# Close-spaced transport of GaAs onto Ge by water vapour

## Problem

A GaAs source wafer faces a Ge substrate of equal area across a gap $d$ = 0.5 mm. The mean temperature is $T$ = 1100 K, and the source is hotter than the substrate by $\Delta T$ = 10 K. The gap holds hydrogen at $p_{\mathrm{H_2}}$ = 100 kPa and water vapour with a mid-gap pressure $p_w$ = 100 Pa. Material is carried by the reaction

$$2\,\mathrm{GaAs(s)}+\mathrm{H_2O(g)}\rightleftharpoons \mathrm{Ga_2O(g)}+\mathrm{As_2(g)}+\mathrm{H_2(g)}.$$

I treat the cell as a model system with the following assumed parameters, so the numerical results are the model's.

| Assumed parameter | Value |
|---|---|
| Equilibrium constant $K$ at $T$, standard pressure $p^\circ$ = 100 kPa | 10⁻⁶ |
| Enthalpy $H$ per mole of reaction as written, independent of temperature | 500 kJ/mol |
| Common diffusivity $D$ of Ga₂O and As₂ in hydrogen | 4 cm²/s |
| Diffusivity $D_w$ of water in hydrogen | 8 cm²/s |
| Molar volume $V_m$ of solid GaAs | 27 cm³/mol |

The gas constant is $R$ = 8.314 J/(mol K). I want (a) the product pressure, (b) the GaAs flux, the growth rate and the time to grow 2000 nm, and (c) the errors made by linearising in $\Delta T$ and by holding the water pressure uniform.

## Solution

**Premises.** I take the Ge as already covered by GaAs and chemically inactive. Each face is in equilibrium with the adjacent gas through the reaction above, which makes the transport diffusion-limited. The gas is ideal, the state is steady, and the hydrogen pressure is fixed. The dilute species diffuse along the normal $z$, from the source at $z=0$ to the substrate at $z=d$ or back. I omit convection, Stefan flow and thermal diffusion, and I evaluate the transport coefficients at the mean temperature.

### (a) Product pressure

Mass action, with unit activity for the solid, gives

$$K=\frac{p_{\mathrm{Ga_2O}}\;p_{\mathrm{As_2}}\;p_{\mathrm{H_2}}}{p_w\,(p^\circ)^2}.$$

Stoichiometric etching and growth require equal fluxes of Ga₂O and As₂. With a common diffusivity their pressure gradients are then equal, so their pressures differ by a constant. I take the gas to hold no excess of Ga or As, which makes this constant zero. Calling the common pressure $p$,

$$p=p^\circ\sqrt{K\,\frac{p_w}{p_{\mathrm{H_2}}}}.$$

At the mean temperature,

$p$ = 100 kPa × √(10⁻⁶ × 100 Pa / 100 kPa) = 3.16 Pa.

This is 3.2 % of the water pressure. In part (b) I treat $p_w$ as uniform, which is the low-conversion premise.

### (b) Flux and growth rate

The van 't Hoff equation, $\mathrm{d}\ln K/\mathrm{d}T=H/(RT^2)$, together with $p\propto\sqrt K$, gives $\mathrm{d}\ln p/\mathrm{d}T=H/(2RT^2)$. To first order in $\Delta T$, the product pressure at the source exceeds that at the substrate by

$$\Delta p=p\,a\,\frac{\Delta T}{T},\qquad a=\frac{H}{2RT}.$$

Here $a$ = 27.3, so

$\Delta p$ = 3.16 Pa × 27.3 × 10 K / 1100 K = 0.786 Pa.

Fick's law gives the molar flux of each product as $j=-(D/RT)\,\mathrm{d}p/\mathrm{d}z$. In the steady state $j$ is independent of $z$, so the profile is linear and

$$j=\frac{D\,\Delta p}{RT\,d}.$$

One Ga₂O and one As₂ deposit two formula units of GaAs. The GaAs flux is therefore $J=2j$, and this factor 2 cancels the one in $a$:

$$\boxed{J=\frac{2D\,\Delta p}{RT\,d}=\frac{D\,p\,H\,\Delta T}{R^2T^3\,d}}$$

Since $H>0$, the flux runs from the hot face to the cold one. In SI units, with 1 Pa = 1 J/m³,

$J$ = 2 × 4.00 × 10⁻⁴ m²/s × 0.786 J/m³ / (9150 J/mol × 5.00 × 10⁻⁴ m) = 1.37 × 10⁻⁴ mol/(m² s).

The growth rate is

$v=JV_m$ = 1.37 × 10⁻⁴ mol/(m² s) × 2.70 × 10⁻⁵ m³/mol = 3.71 nm/s.

The source recedes as fast as the layer advances, so $d$ and $v$ stay constant. The growth time is

$t$ = 2000 nm / (3.71 nm/s) = 539 s.

### (c) The two approximations

**Linearisation.** Integrating the van 't Hoff equation at constant $H$ gives

$$K(T')=K\exp\left[-\frac HR\left(\frac1{T'}-\frac1T\right)\right].$$

At $T'=T(1+u)$ and uniform $p_w$, the product pressure is thus $p\exp[au/(1+u)]$. I expand this to third order and subtract the values at $u=\pm\Delta T/(2T)$. The even powers cancel, leaving

$$\Delta p=p\,a\,\frac{\Delta T}{T}\,(1+\delta),\qquad \delta=\frac{a^2-6a+6}{24}\left(\frac{\Delta T}{T}\right)^2.$$

The curvature raises the flux by $\delta$ = 0.20 %.

**Water depletion.** Each Ga₂O formed consumes one H₂O, so the water flux is $-j$. The source-minus-substrate difference of water pressure is then $\Delta p_w=-(D/D_w)\,\Delta p$. To first order, mass action requires

$$2\,\frac{\Delta p}{p}-\frac{\Delta p_w}{p_w}=\frac{H\,\Delta T}{RT^2},$$

which gives

$$\Delta p=\frac{p\,a\,\Delta T/T}{1+\varepsilon},\qquad \varepsilon=\frac{D\,p}{2D_w\,p_w}.$$

Depletion lowers the flux by the factor $1/(1+\varepsilon)$, with $\varepsilon$ = 0.79 %.

**Both together.** With $K_\pm=K(T\pm\Delta T/2)$ and a linear water profile, equilibrium at the two faces requires

$$\Delta p=p^\circ\sqrt{\frac{K_+}{p_{\mathrm{H_2}}}\left(p_w-\frac{D\,\Delta p}{2D_w}\right)}-p^\circ\sqrt{\frac{K_-}{p_{\mathrm{H_2}}}\left(p_w+\frac{D\,\Delta p}{2D_w}\right)}.$$

Solving numerically, I get $\Delta p$ = 0.781 Pa, $J$ = 1.37 × 10⁻⁴ mol/(m² s) and $v$ = 3.69 nm/s. This flux lies 0.59 % below that of part (b).

Under the stated premises, the boxed formula holds for $a\,\Delta T/T\ll1$, $\Delta T/T\ll1$ and $\varepsilon\ll1$, and for these data it agrees with the numerical solution to within 1 %. At fixed mean temperature and hydrogen pressure it gives $v\propto\sqrt{p_w}\,\Delta T/d$, so I can double the rate by halving the gap or by quadrupling the water pressure.

The numerical growth rate follows the straight line of the boxed formula at small $\Delta T$ and then bends above it, as the curvature correction $\delta\propto\Delta T^2$ outgrows the depletion correction $\varepsilon$. I plot both rates against $\Delta T$ for $p_w$ = 100 Pa and 400 Pa, holding $T$ = 1100 K, $d$ = 0.5 mm and $p_{\mathrm{H_2}}$ = 100 kPa fixed. The higher water pressure doubles the slope of the line, and the given $\Delta T$ = 10 K lies well inside the linear range in both cases.

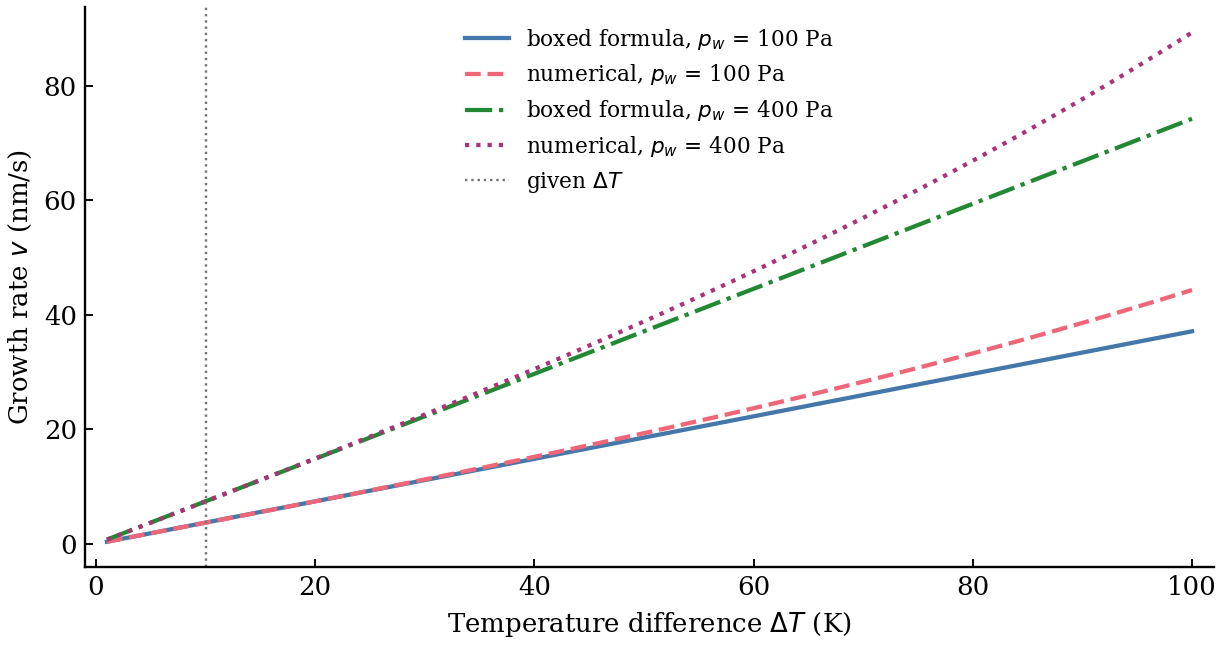

